# Circuit decomposition of London currents in polycyclic π systems

In the Hückel–London model, the magnetic susceptibility of a closed-shell polycycle is a sum of one term for each circuit of the carbon skeleton. The current in each bond is the sum of the currents of the circuits that pass through it. One number per circuit, computed from field-free characteristic polynomials, fixes both.

## Premises and conventions

1. **Skeleton.** The $N$ atoms lie at fixed positions in the $xy$ plane. Their bonds are straight, do not cross, and form a graph $G$. A *circuit* $c$ is a closed path along bonds through three or more atoms that visits none of them twice. Paths around several fused rings count as circuits. Each circuit is oriented counterclockwise as seen from $+z$ and encloses an area $S_c>0$.

2. **Hamiltonian.** Each atom carries one π orbital, the orbitals are orthonormal, and the electrons are independent. The Hamiltonian matrix is $H=\alpha\,\mathbb 1+\beta M$. The Coulomb integral $\alpha$ is the same for all atoms, the resonance integral $\beta<0$ is the same for all bonds, and neither depends on the field.

3. **Field.** A uniform field $B$ along $+z$, with vector potential $\boldsymbol{\mathcal A}$, enters through the London phases. For electrons of charge $-e$, in SI units,
$$M_{kl}=\exp(\mathrm i\varphi_{kl}),\qquad \varphi_{kl}=-\varphi_{lk}=\frac e\hbar\int_k^l\boldsymbol{\mathcal A}\cdot d\boldsymbol\ell$$
if atoms $k$ and $l$ are bonded, the integral running along the bond. All other elements of $M$ vanish. The matrix $M$ is Hermitian, and with all phases zero it is the adjacency matrix of $G$.

4. **Filling.** The eigenvalues of $M$ are ordered as $x_1\ge x_2\ge\dots\ge x_N$, so the orbital energies $\alpha+\beta x_j$ ascend. The first $n$ orbitals hold two electrons each and the rest are empty. At zero field there is a gap, $x_n>x_{n+1}$.

The π energy is $E=2n\alpha+2\beta\sum_{j\le n}x_j$. The London susceptibility per molecule is defined as $\chi=-\partial^2E/\partial B^2$ at $B=0$, with unit J/T². Currents are conventional electric currents, and a circuit current is positive when it runs counterclockwise.

The field-free characteristic polynomial is $P_G(x)=\det(x\mathbb 1-M)$ with all phases zero. The graph $G-c$ is what remains when the atoms of $c$ and all bonds attached to them are deleted. Its polynomial is $P_{G-c}(x)$, taken as 1 if no atom remains.

## Statement

Assign to each circuit the pure number

$$A_c=4\sum_{\text{occupied roots}}\operatorname{Res}\frac{P_{G-c}(x)}{P_G(x)},\tag{1}$$

where each distinct occupied root of $P_G$ is counted once. If the occupied roots are simple, this is

$$A_c=4\sum_{j=1}^{n}\frac{P_{G-c}(x_j)}{P_G'(x_j)},\tag{2}$$

with the $x_j$ taken at zero field. Under premises 1 to 4 the susceptibility is

$$\chi=-|\beta|\left(\frac e\hbar\right)^2\sum_cA_cS_c^2.\tag{3}$$

To first order in $B$, the current from atom $k$ to a bonded atom $l$ is

$$J_{kl}=\sum_c\sigma_{c,kl}\,I_c,\qquad I_c=-|\beta|\left(\frac e\hbar\right)^2A_cS_cB.\tag{4}$$

Here $\sigma_{c,kl}$ is $+1$ if $c$ runs through the bond from $k$ to $l$, $-1$ if it runs from $l$ to $k$, and $0$ if it does not contain the bond.

Let $\chi_0$ and $I_0$ be the susceptibility and ring current of benzene, with ring area $S_0$, the same $\beta$ and the same field. Then

$$\frac{\chi}{\chi_0}=\frac92\sum_cA_c\left(\frac{S_c}{S_0}\right)^2,\qquad \frac{I_c}{I_0}=\frac92\,A_c\,\frac{S_c}{S_0}.\tag{5}$$

For $B>0$, a circuit with $A_c>0$ carries a clockwise current and makes a negative contribution to $\chi$; it is called *diatropic*. A circuit with $A_c<0$ does the opposite and is called *paratropic*. The $A_c$ are fixed by the graph and the filling, and the geometry enters through the areas.

## Proof

### Step 1. The characteristic polynomial in a field

Treat the bond phases as independent variables and define the phase of a circuit as their sum along it:

$$\theta_c=\sum_{\text{bonds }kl}\sigma_{c,kl}\,\varphi_{kl}.\tag{6}$$

Each bond is counted once. For the phases of premise 3, Stokes' theorem gives

$$\theta_c=\frac{eBS_c}{\hbar}.\tag{7}$$

Expand $P(x,\varphi)=\det(x\mathbb 1-M)$ as a sum over permutations of the atoms, and split each permutation into disjoint cycles. A cycle of length $m$ has the sign $(-1)^{m-1}$. Since $M_{kl}$ vanishes between atoms that are not bonded, three kinds of cycle contribute:

- A fixed atom gives the factor $x$.
- An exchange of two bonded atoms gives $-M_{kl}M_{lk}=-1$.
- A cycle of length $m\ge3$ follows a circuit $c$ and gives $(-1)^{m-1}(-1)^m\exp(\pm\mathrm i\theta_c)=-\exp(\pm\mathrm i\theta_c)$, according to its direction. The two directions add up to $-2\cos\theta_c$.

A *Sachs graph* $s$ is a set of single bonds and circuits of $G$, no two of which share an atom; the empty set is included. If $s$ covers $\nu(s)$ atoms and has $b(s)$ single bonds, collecting the permutations gives

$$P(x,\varphi)=\sum_s(-1)^{b(s)}\,x^{N-\nu(s)}\prod_{c\in s}(-2\cos\theta_c).\tag{8}$$

The phases occur in (8) through the $\theta_c$. By (7), the spectrum is therefore independent of the gauge and even in $B$.

### Step 2. Expansion to second order

Insert $-2\cos\theta_c=-2+\theta_c^2+O(\theta_c^4)$ into (8). The terms of order zero sum to $P_G(x)$. A term of second order arises when one circuit $c$ of a Sachs graph supplies $\theta_c^2$ and every other circuit supplies $-2$.

Removing $c$ from the Sachs graphs that contain it yields each Sachs graph of $G-c$ once. The removal changes neither the number of single bonds nor the number of uncovered atoms. The coefficient of $\theta_c^2$ is thus the sum (8) written for $G-c$ at zero field, which is $P_{G-c}(x)$. Hence

$$P(x,\varphi)=P_G(x)+\sum_c\theta_c^2\,P_{G-c}(x)+O(\varphi^4).\tag{9}$$

Products of the phases of two different circuits first appear in fourth order, because each cosine is even. This is the reason why the second-order response separates into circuits.

### Step 3. The sum of the occupied roots

By premise 4 there is a counterclockwise circle $\Gamma$ in the complex $x$ plane that encloses the field-free roots $x_1,\dots,x_n$ and leaves the other roots outside. Take the phases small enough that $|P/P_G-1|<1$ on $\Gamma$. By Rouché's theorem $\Gamma$ still encloses $n$ roots. They are the occupied ones, since the roots move continuously and none crosses $\Gamma$. The residue theorem gives their sum:

$$\sum_{j\le n}x_j(\varphi)=\frac1{2\pi\mathrm i}\oint_\Gamma x\,\frac{\partial_xP}{P}\,dx.$$

Subtract the same expression at zero field. The ratio $P/P_G$ stays in the right half-plane on $\Gamma$, so its logarithm is single-valued there, and integration by parts leaves no boundary term:

$$\Delta\sum_{j\le n}x_j=\frac1{2\pi\mathrm i}\oint_\Gamma x\,\partial_x\ln\frac P{P_G}\,dx=-\frac1{2\pi\mathrm i}\oint_\Gamma\ln\frac P{P_G}\,dx.$$

By (9), the logarithm equals $\sum_c\theta_c^2P_{G-c}/P_G+O(\varphi^4)$. With definition (1), the integral becomes

$$\Delta\sum_{j\le n}x_j=-\frac14\sum_cA_c\theta_c^2+O(\varphi^4).$$

The argument allows degeneracy among the occupied levels. At a simple root the residue is $P_{G-c}(x_j)/P_G'(x_j)$, which gives (2). Multiplication by $2\beta=-2|\beta|$ yields the change of the π energy,

$$\Delta E=\frac{|\beta|}2\sum_cA_c\theta_c^2+O(\varphi^4).\tag{10}$$

Inserting (7) and differentiating twice with respect to $B$ proves (3).

### Step 4. Bond currents

For an orbital with coefficients $u_k$, the Schrödinger equation $\mathrm i\hbar\,\dot u_k=\sum_lH_{kl}u_l$ gives

$$\frac{d|u_k|^2}{dt}=\frac2\hbar\sum_l\operatorname{Im}\left(u_k^*H_{kl}u_l\right).$$

The charge on atom $k$ is $-e|u_k|^2$. Its rate of loss is a sum over the bonds at $k$, and the term $(2e/\hbar)\operatorname{Im}(u_k^*H_{kl}u_l)$ is the electric current from $k$ to $l$. With two electrons in each occupied orbital $j$,

$$J_{kl}=\frac{4e}\hbar\sum_{j\le n}\operatorname{Im}\left(u_{jk}^*H_{kl}u_{jl}\right).\tag{11}$$

The phase $\varphi_{kl}$ occurs in $H_{kl}$ and in its complex conjugate $H_{lk}$, with $\partial H_{kl}/\partial\varphi_{kl}=\mathrm iH_{kl}$. The Hellmann–Feynman theorem applies to the sum over occupied levels, because a gap separates them from the empty ones. It gives

$$\frac{\partial E}{\partial\varphi_{kl}}=4\sum_{j\le n}\operatorname{Re}\left(\mathrm i\,u_{jk}^*H_{kl}u_{jl}\right)=-\frac\hbar e\,J_{kl}.$$

The contour integral of step 3 is analytic in the phases, so (10) may be differentiated term by term. By (6), $\partial\theta_c/\partial\varphi_{kl}=\sigma_{c,kl}$, and therefore

$$J_{kl}=-\frac e\hbar|\beta|\sum_c\sigma_{c,kl}\,A_c\theta_c+O(\varphi^3).$$

With (7) this proves (4). Each circuit current leaves every atom that it enters, so charge is conserved term by term. The magnetic moments of the circuits add up to $\sum_cI_cS_c=\chi B$, in agreement with (3).

### Step 5. The benzene reference

Benzene has one circuit, with $P_{G-c}=1$ and $P_G=(x^2-4)(x^2-1)^2$. Its six π electrons occupy the simple root $x=2$ and the double root $x=1$, so form (1) is needed. The residues are

$$\left.\frac1{(x+2)(x^2-1)^2}\right|_{x=2}=\frac1{36},\qquad \left.\frac d{dx}\,\frac1{(x^2-4)(x+1)^2}\right|_{x=1}=\frac1{36}.$$

Hence $A_0=2/9$, and

$$\chi_0=-\frac29|\beta|\left(\frac e\hbar\right)^2S_0^2,\qquad I_0=-\frac29|\beta|\left(\frac e\hbar\right)^2S_0B.\tag{12}$$

Dividing (3) and (4) by these expressions proves (5). The factor $9/2$ is $1/A_0$.

## Illustration: azulene

Number the ten atoms counterclockwise along the perimeter, with the central bond joining atoms 1 and 5. There are three circuits, labelled by their size: the five-membered ring (atoms 1 to 5), the seven-membered ring (atoms 5 to 10 and 1), and the ten-membered perimeter.

**Polynomials.** Let $L_m$ be the characteristic polynomial of a chain of $m$ atoms. Expanding its determinant along the first row gives $L_m=xL_{m-1}-L_{m-2}$, with $L_0=1$ and $L_1=x$. Deleting the three circuits leaves a chain of five atoms, a chain of three atoms and nothing, respectively:

$$P_{G-5}=L_5=x^5-4x^3+3x,\qquad P_{G-7}=L_3=x^3-2x,\qquad P_{G-10}=1.$$

The Sachs graphs without circuits fall into three classes. Those with the central bond contribute $-L_3L_5$. Those with the bond between atoms 10 and 1 contribute $-L_8$, and those with neither bond contribute $L_{10}$. No two circuits are disjoint, so (8) reads

$$P=L_{10}-L_8-L_3L_5-2L_5\cos\theta_5-2L_3\cos\theta_7-2\cos\theta_{10},$$

with $\theta_{10}=\theta_5+\theta_7$. At zero field,

$$P_G=x^{10}-11x^8+41x^6-2x^5-61x^4+6x^3+31x^2-2x-4.$$

Ten π electrons fill five orbitals. The occupied roots are simple, and the first empty root, $x_6$ = -0.4004, lies below $x_5$. Premise 4 is met and (2) applies.

| $j$ | $x_j$ | $P_{G-5}/P_G'$ | $P_{G-7}/P_G'$ | $P_{G-10}/P_G'$ |
|---|---|---|---|---|
| 1 | 2.3103 | 0.02413 | 0.00794 | 0.00103 |
| 2 | 1.6516 | 0.02125 | -0.03287 | -0.02735 |
| 3 | 1.3557 | -0.09454 | -0.01574 | 0.07162 |
| 4 | 0.8870 | -0.04725 | 0.12146 | -0.11286 |
| 5 | 0.4773 | 0.09964 | -0.08248 | 0.09752 |

Four times the sum of each of the last three columns is the corresponding $A_c$.

**Geometry.** Assume that both rings and the benzene reference are regular polygons with a common side $d$. A regular $m$-gon has the area $md^2/[4\tan(\pi/m)]$, and $S_{10}=S_5+S_7$. Equation (5) then gives the following values for this model.

| Circuit | $A_c$ | $S_c/S_0$ | $I_c/I_0$ | Term in $\chi/\chi_0$ |
|---|---|---|---|---|
| 5 | 0.0129 | 0.6622 | 0.038 | 0.025 |
| 7 | -0.0068 | 1.3987 | -0.043 | -0.060 |
| 10 | 0.1198 | 2.0609 | 1.111 | 2.290 |

The total is $\chi/\chi_0$ = 2.256. The perimeter and the five-membered circuit are diatropic, and the seven-membered circuit is paratropic. The perimeter current is more than ten times as large as either of the others.

The perimeter term alone nearly coincides with the whole circuit sum (10) when the energy change $\Delta E$ of this model is plotted against the phase $\theta_{10}=eBS_{10}/\hbar$ at fixed areas; the terms of the two small circuits stay close to zero and have opposite signs. The exact $\Delta E$, from the eigenvalues of $M$ in the field, follows the circuit sum at small phases and departs from it as the higher orders grow. For a side of 1.4 Å, a field of 1 T gives only $\theta_{10}$ = 1.6 × 10⁻⁴, far inside the quadratic range.

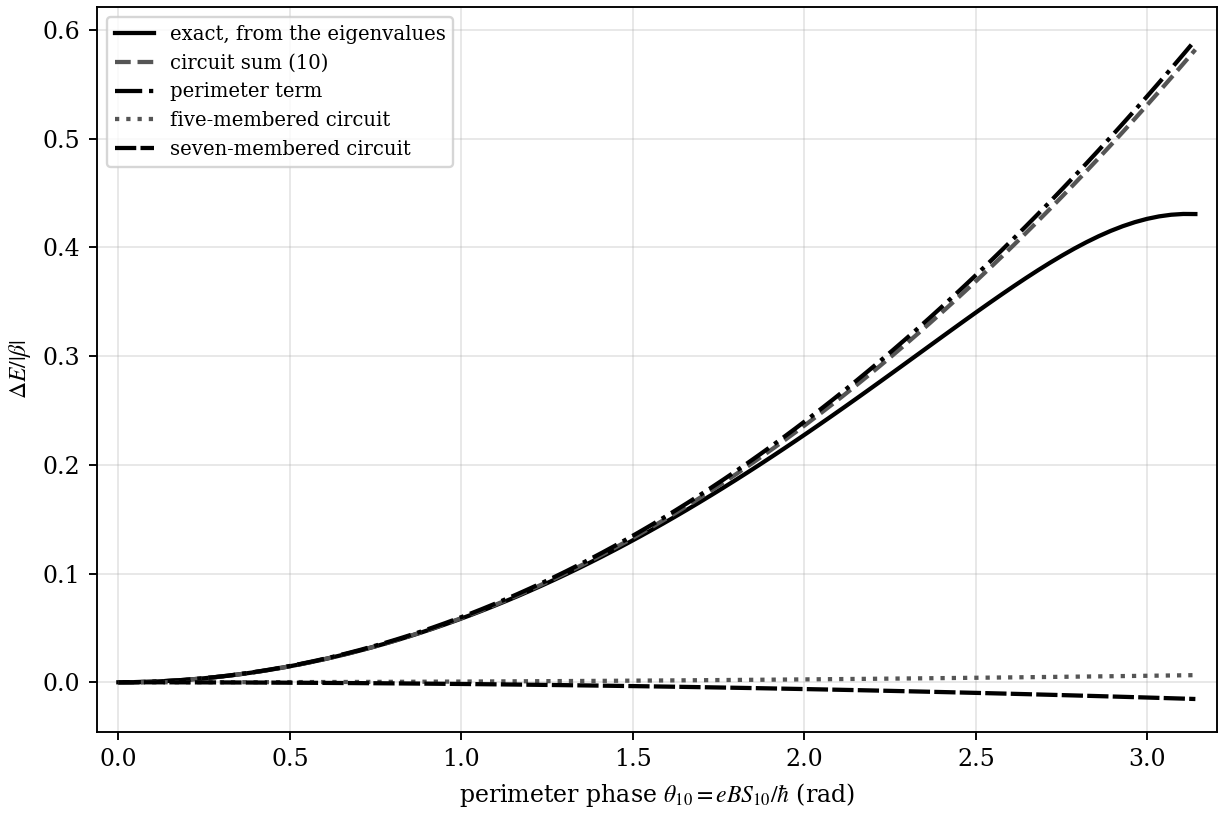

**Bond currents.** By (4), the outer bonds of the five-membered ring carry $I_5+I_{10}$, which is 1.150 times $I_0$. The outer bonds of the seven-membered ring carry $I_7+I_{10}$, which is 1.069 times $I_0$. The net circulation around the seven-membered ring is thus diatropic, although its own circuit is paratropic. The two small circuits pass through the central bond in opposite directions, so $J_{51}=I_5-I_7$, which is 0.081 times $I_0$.

Adding the same amount to $I_5$ and $I_7$ and subtracting it from $I_{10}$ leaves all these bond currents unchanged. The bond currents therefore do not determine the three circuit currents; it is the expansion (9) that defines the division.

**Absolute values.** Take the assumed model parameters $\beta$ = −2.5 eV and $d$ = 1.4 Å, and a field of 1 T. Equation (12) gives $I_0$ = −10.5 nA and $\chi_0$ = −5.33 × 10⁻²⁸ J/T². For the azulene model, $\chi$ = −1.20 × 10⁻²⁷ J/T². The counterclockwise currents in the outer bonds are −12.0 nA for the five-membered ring and −11.2 nA for the seven-membered ring, so both flow clockwise. The central bond carries 0.848 nA from atom 1 to atom 5.